# Buffering a three-sink net with one critical sink

## Problem

A driver feeds sinks X, Y, Z through a tree with branch points J, K and legal buffer positions 1, 2, 3. A wire runs from the driver to position 1, directly above J. From J, one wire runs to X; the other branch starts at position 2 and runs through a wire to K. From K, one wire runs to Y; the other branch starts at position 3 and runs through a wire to Z. The connections 1–J, J–2 and K–3 have zero length.

I take a model circuit with these assumed parameters:

- Wires: $r$ = 1 Ω/µm and $c$ = 0.2 fF/µm.
- One non-inverting buffer type: input capacitance $C_b$ = 5 fF, output resistance $R_b$ = 400 Ω, intrinsic delay $t_b$ = 20 ps.
- Driver: resistance $R_d$ = 500 Ω, no intrinsic delay.
- Each sink: capacitance $C_s$ = 10 fF.

I label each wire $e$ by its lower end.

| Wire $e$ | Length $\ell$ (µm) | $R_e=r\ell$ (Ω) | $C_e=c\ell$ (fF) |
|---|---|---|---|
| 1 | 200 | 200 | 40 |
| X | 100 | 100 | 20 |
| K | 300 | 300 | 60 |
| Y | 100 | 100 | 20 |
| Z | 400 | 400 | 80 |

The driver switches at time zero. The critical sink X has required time $q_X$ = 100 ps, while $q_Y$ = 240 ps and $q_Z$ = 240 ps. With arrival times $t_i$, the slack of the net is $S=\min_i(q_i-t_i)$.

I want the buffer placement that maximises $S$, a proof of optimality, and the cost of the method for a binary tree with $n$ legal positions and $m$ sinks.

## Solution

### Propagation rules

I use the Elmore model: each resistance on the path to a sink contributes its value times the capacitance downstream of it, counted as far as the next buffer inputs or sinks. Each buffer on the path adds $t_b$. Because the buffer does not invert, all $2^n$ placements preserve the logic.

For a placement below a node, let $C$ be the load looking down from that node. Let $Q$ be the minimum, over the sinks below, of required time minus delay from the node. A delay incurred upstream is common to all these sinks and depends on the subtree through $C$ alone, so $(C,Q)$ carries everything I need. A sink starts with $(C_s,q_i)$.

In a wire with load $C$, the element $r\,dx$ at distance $x$ from the upper end sees $C+c(\ell-x)$. The delay is

$$\int_0^\ell r\,[C+c(\ell-x)]\,dx=R_e\left(C+\frac{C_e}{2}\right).$$

Moving up through the wire therefore gives

$$(C,Q)\to\left(C+C_e,\;Q-R_e\left(C+\frac{C_e}{2}\right)\right).\tag{1}$$

A buffer drives $C$ and presents its own input capacitance:

$$(C,Q)\to(C_b,\;Q-t_b-R_bC).\tag{2}$$

At a branch point the loads add and the earlier required time governs:

$$(C,Q),\,(C',Q')\to\left(C+C',\;\min(Q,Q')\right).\tag{3}$$

At the driver,

$$S=Q-R_dC.\tag{4}$$

### Why pruning keeps the optimum

I say that $(C,Q)$ dominates $(C',Q')$ if $C\le C'$ and $Q\ge Q'$. Van Ginneken's algorithm applies these rules from the sinks upward, keeps both the buffered and unbuffered options at each legal position, and discards every pair dominated by another, retaining one copy of equal pairs.

In (1)–(3) the output load does not decrease with an input load. The output required time does not decrease with an input required time and does not increase with an input load. Each rule therefore preserves dominance.

My induction hypothesis is that every listed pair belongs to a real placement, and that every placement in the subtree is dominated by a listed pair. This holds at a sink. It survives wires and legal positions because dominance is preserved, and branch points because the two subtrees are also chosen independently. It survives pruning because dominance is transitive.

Since (4) rises with $Q$ and falls with $C$, the best listed pair at the driver attains the maximum slack over all $2^n$ placements.

### List length and running time

A pruned list sorted by increasing $C$ also has strictly increasing $Q$. Let $n_v$ count the legal positions at or below node $v$. I show by induction that its list has at most $n_v+1$ pairs, starting from one pair at a sink.

**Wire.** Rule (1) adds no pair and keeps the order in $C$. One scan removes each pair whose $Q$ fails to exceed that of the last pair kept.

**Legal position.** All buffered pairs have load $C_b$, so the one with the largest $Q$ dominates the rest. The list grows by at most one, as $n_v$ does. Finding, inserting and pruning take linear time.

**Branch point.** For lists of lengths $a$ and $b$, I start at the first entry of each and output their merge. I then advance in the list with the smaller $Q$, or in both on a tie, and stop when either runs out. The entry left behind is no longer needed, since a later partner would add load without raising the minimum. At most $(a-1)+(b-1)$ advances stay within the lists, so there are at most $a+b-1$ outputs. For subtrees with $n_1$ and $n_2$ positions,

$$a+b-1\le(n_1+1)+(n_2+1)-1=n_v+1.$$

Thus **every list has at most $n+1$ pairs**.

With one wire leaving the driver, the tree has $m-1$ branch points and $n+2m-1$ wires, including those of zero length. Adding the $n$ positions and the driver gives $2n+3m-1$ list operations, each taking $O(n+1)$ time. The total is

$$T=O\big((n+m)(n+1)\big),$$

which is **$O(n^2)$ when $m=O(n)$**. Pointers from each pair to the pairs that produced it recover the placement in one downward pass.

### The three-sink net

The units combine as 1 kΩ × 1 fF = 1 ps. Wire Z gives a load of 90 fF and

$Q$ = 240 ps − 400 Ω × (10 fF + 40 fF) = 220.0 ps.

A buffer at position 3 gives

$Q$ = 220.0 ps − 20 ps − 400 Ω × 90 fF = 164.0 ps.

Continuing upward, I write each pair followed by its set of buffers.

| After | Surviving pairs ($C$ in fF, $Q$ in ps) |
|---|---|
| Wire Z | (90, 220.0) ∅ |
| Position 3 | (5, 164.0) $\{3\}$; (90, 220.0) ∅ |
| Wire Y | (30, 238.0) ∅ |
| Branch K | (35, 164.0) $\{3\}$; (120, 220.0) ∅ |
| Wire K | (95, 144.5) $\{3\}$; (180, 175.0) ∅ |
| Position 2 | (5, 86.5) $\{2,3\}$; (95, 144.5) $\{3\}$; (180, 175.0) ∅ |
| Wire X | (30, 98.0) ∅ |
| Branch J | (35, 86.5) $\{2,3\}$; (125, 98.0) $\{3\}$ |
| Position 1 | (5, 52.5) $\{1,2,3\}$; (35, 86.5) $\{2,3\}$; (125, 98.0) $\{3\}$ |
| Wire 1 | (45, 47.5) $\{1,2,3\}$; (75, 75.5) $\{2,3\}$ |

Position 2 has $n_v=2$ and three pairs, so it attains the length bound. Four candidates drop out along the way:

- At position 2, $\{2\}$ has $Q$ = 83.0 ps and loses to $\{2,3\}$ at equal load.
- At J, sink X caps both $\{3\}$ and ∅ at 98.0 ps, so the heavier ∅ goes.
- At position 1, $\{1,3\}$ has $Q$ = 28.0 ps and loses to $\{1,2,3\}$ at equal load.
- Wire 1 turns $\{3\}$ into (165 fF, 69.0 ps), which $\{2,3\}$ dominates.

Equation (4) gives 25.0 ps for $\{1,2,3\}$. For $\{2,3\}$ it gives the larger value

$S_{\max}$ = 75.5 ps − 500 Ω × 75 fF = **38.0 ps**.

### Check by enumeration

I sum the Elmore delays from the driver to each sink for all eight placements. The entries are slacks in ps.

| Buffers | X | Y | Z | $S$ |
|---|---|---|---|---|
| ∅ | -73.0 | 22.0 | 4.0 | -73.0 |
| 3 | -13.5 | 107.0 | 33.0 | -13.5 |
| 2 | 49.5 | 52.5 | 34.5 | 34.5 |
| 2, 3 | 49.5 | 112.0 | 38.0 | **38.0** |
| 1 | -33.5 | 61.5 | 43.5 | -33.5 |
| 1, 3 | 0.5 | 121.0 | 47.0 | 0.5 |
| 1, 2 | 36.5 | 39.5 | 21.5 | 21.5 |
| 1, 2, 3 | 36.5 | 99.0 | 25.0 | 25.0 |

The maximum agrees with the propagated result. Had I kept just the pair with the largest $Q$ at position 2, I would have been left with ∅ and $\{1\}$, both of which have negative slack.

Without buffers, X is the one sink that misses its required time. Buffer 2 lowers the load at J by $\Delta C$ = 175 fF, which advances the arrival at X by

$(R_d+R_1)\,\Delta C$ = 700 Ω × 175 fF = 122.5 ps.

The optimum for this model is therefore **buffers at positions 2 and 3**, neither of them on the path to the critical sink. All three sinks then meet their required times, and Z sets the slack of 38.0 ps.

The slack $S$ of four placements is plotted against the required time $q_X$, with the circuit unchanged and $q_Y$ and $q_Z$ held at 240 ps. Each curve rises while X limits the slack and turns flat once Z does. The placement $\{2,3\}$ stays optimal up to $q_X$ = 137.5 ps; beyond that, X can afford a buffer on its own path, and $\{1,3\}$ takes over, levelling off at 47.0 ps.

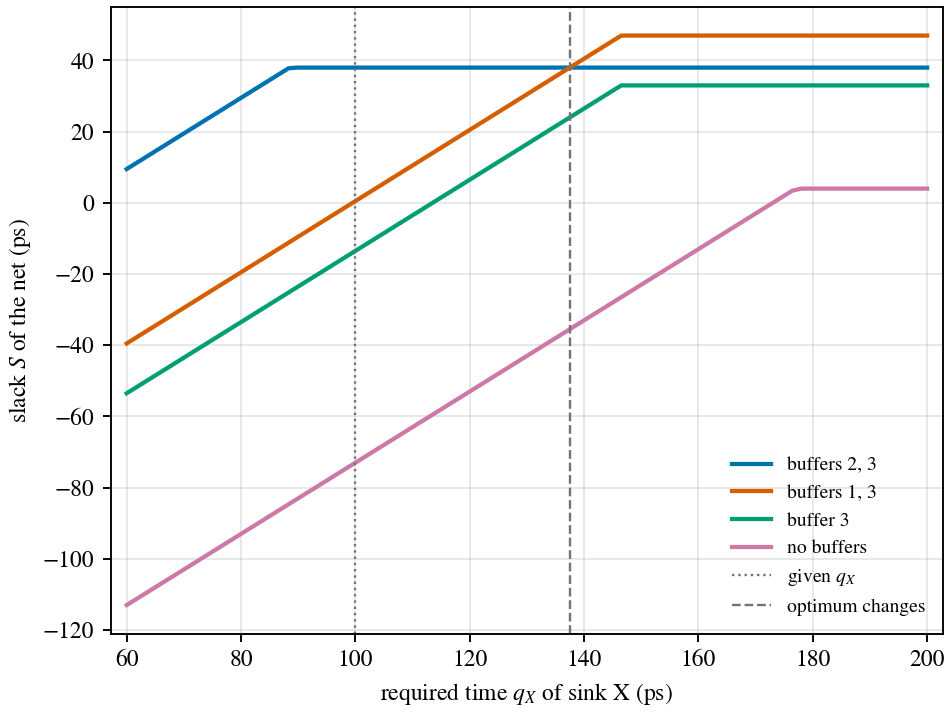

